**The assumption of uniform nitrogen in the site-blocking law**

Boron in a plasma-nitrided gate oxide is described here by a model in which boron moves through network defect sites and nitrogen blocks these sites. The law for the diffusivity contains one nitrogen density N. Applying it to a whole film with the mean density assumes that nitrogen is uniform through the thickness. This section finds the first correction when that assumption is dropped.

**The local law**

Let S be the total density of sites, s the density of free sites, n the density of unbound nitrogen and c the density of nitrogen–site pairs. Each nitrogen atom binds at most one site, and each site at most one nitrogen atom. The association constant K has the unit of volume and is defined by

c = K s n.

The two balances are S = s + c and N = n + c. Boron is dilute and leaves them unchanged. Eliminating c and n gives

s² − u s − S/K = 0, with u = S − N − 1/K.

The product of the roots is −S/K, so one root is positive. A blocked site carries no boron, and the diffusivity D is proportional to s. With D₀ the diffusivity at N = 0, where s = S,

f(N) ≡ D/D₀ = s/S = [u + √(u² + 4S/K)]/(2S).

Every density in this derivation belongs to one depth x. The law is therefore local: D(x) = D₀ f(N(x)).

**Where uniformity enters**

Consider steady boron transport through a film of thickness t. Sites and nitrogen are immobile, S and K are the same at all depths, and pairing is in local equilibrium. Boron has the same standard chemical potential throughout the film, and no electric field acts on it. Its flux is then J = −D(x) dC/dx, where C is the boron density.

In the steady state J does not depend on x. Dividing by D(x) and integrating gives

C(0) − C(t) = J ∫₀ᵗ dx/D(x).

The effective diffusivity is defined by J = D_eff [C(0) − C(t)]/t. Hence

D₀/D_eff = ⟨ρ⟩, with ρ(N) = 1/f(N),

where ⟨…⟩ is the average over depth. The quantity ρ is the local diffusion resistance relative to nitrogen-free oxide.

Uniformity enters at this point. If N(x) equals its mean N̄ everywhere, then ⟨ρ⟩ = ρ(N̄) and D_eff = D₀ f(N̄). Without uniformity, the average of ρ has to be taken over the nitrogen profile.

**The first correction**

Write N = N̄ + δN, with ⟨δN⟩ = 0 and variance σ² = ⟨δN²⟩. The Taylor expansion of ρ about N̄, averaged over depth, is

⟨ρ⟩ = ρ(N̄) + ½ ρ″(N̄) σ² + …

The linear term has dropped out. The second derivative follows most easily from the inverse function. Putting s = S/ρ into the quadratic equation and solving for N gives

N = S(1 − 1/ρ) + (ρ − 1)/K.

Therefore

dN/dρ = S/ρ² + 1/K and d²N/dρ² = −2S/ρ³.

The rules for the derivatives of an inverse function, with ρ = 1/f, give

ρ′ = K/(1 + K S f²),

½ρ″ = −½(d²N/dρ²)/(dN/dρ)³ = K³S f³/(1 + K S f²)³.

Dividing the second-order term by ρ(N̄) = 1/f yields the fractional increase of the resistance:

Δ = K³ S f⁴ σ²/(1 + K S f²)³, with f = f(N̄).

To first order in σ²,

D_eff = D₀ f(N̄) (1 − Δ).

The sign does not depend on the expansion. Since ρ″ is positive for all N, Jensen's inequality gives ⟨ρ⟩ ≥ ρ(N̄) for every profile. The uniform-film law thus gives an upper bound on D_eff at a fixed mean nitrogen density. Nitrogen-rich layers add more resistance than equally nitrogen-poor layers remove.

There is also a bound on Δ that does not require f. Put y = K S f². Then

Δ = (Kσ²/S) y²/(1 + y)³.

The derivative of y²/(1 + y)³ is y(2 − y)/(1 + y)⁴, so its maximum lies at y = 2. With M = 0.148 for the value of y²/(1 + y)³ there,

Δ ≤ MKσ²/S.

**Size in a nitrided gate oxide**

Take a film with a mean nitrogen content of 6 atomic percent. The model uses an assumed total atomic density of 7 × 10²² cm⁻³, an assumed site density S = 5 × 10²¹ cm⁻³ and an assumed binding constant K = 10⁻²¹ cm³. The mean nitrogen density is then N̄ = 4.20 × 10²¹ cm⁻³, and K S = 5.

The nitrogen profile is assumed to fall linearly from the top surface, x = 0, to the lower interface, x = t:

N(x) = N̄[1 + a(1 − 2x/t)],

with an assumed amplitude a = 0.6. The content falls from 9.60 atomic percent at the top to 2.40 atomic percent at the bottom. Integration over depth gives σ² = a²N̄²/3, so σ = 1.45 × 10²¹ cm⁻³.

The uniform-film law gives D/D₀ = 0.428. The correction is Δ = 5.05 percent, and the bound MKσ²/S is 6.27 percent. The first-order result is D_eff/D₀ = 0.406.

For the linear profile the full average can also be found in closed form. All values of N between the two ends have equal weight, so the depth average is an average over N. Changing the variable from N to ρ gives

∫ρ dN = ∫ρ(S/ρ² + 1/K) dρ = S ln ρ + ½ρ²/K.

With the subscripts t and b for the top and bottom of the film,

⟨ρ⟩ = [S ln(ρ_t/ρ_b) + ½(ρ_t² − ρ_b²)/K]/(N_t − N_b).

This gives D_eff/D₀ = 0.408 and a full resistance increase of 4.83 percent. The difference from Δ comes from the fourth and higher even moments of δN, because the odd moments vanish for this symmetric distribution.

The binding constant sets the size of the correction. The table keeps the same film and profile and adds two larger assumed values of K. The full increase is ⟨ρ⟩/ρ(N̄) − 1.

| K (cm³) | D/D₀, uniform film | Δ (percent) | Full increase (percent) | D_eff/D₀, full average |
|---|---|---|---|---|
| 10⁻²¹ | 0.428 | 5.05 | 4.83 | 0.408 |
| 2 × 10⁻²¹ | 0.348 | 11.5 | 10.6 | 0.314 |
| 10⁻²⁰ | 0.228 | 61.4 | 55.1 | 0.147 |

In all three rows Δ exceeds the full increase. In the last row it does so by 11.4 percent of that increase, and the full average is the value to use there.

The growth with K follows from the shape of ρ(N). As K S tends to infinity at fixed N < S, the resistance tends to S/(S − N), since nearly every nitrogen atom removes a site. For N > S it grows in proportion to K, since the remaining free sites exist through dissociation of pairs. The profile in the table spans both ranges: N is above S at the top of the film and below S at the bottom. Strong binding therefore concentrates the resistance in the nitrogen-rich part, and the mean nitrogen density alone no longer fixes the boron flux.

The local resistance ρ turns steeply upward near N = S for K = 10⁻²⁰ cm³, but rises only gently for K = 10⁻²¹ cm³. The curves show ρ against N/S for the three binding constants in the table, with S fixed at 5 × 10²¹ cm⁻³. Vertical lines mark N = S and the nitrogen densities at the bottom and top of the film.

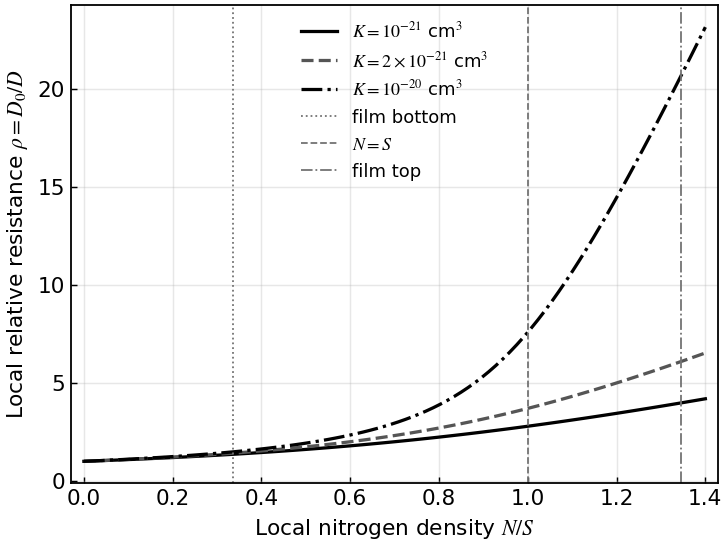

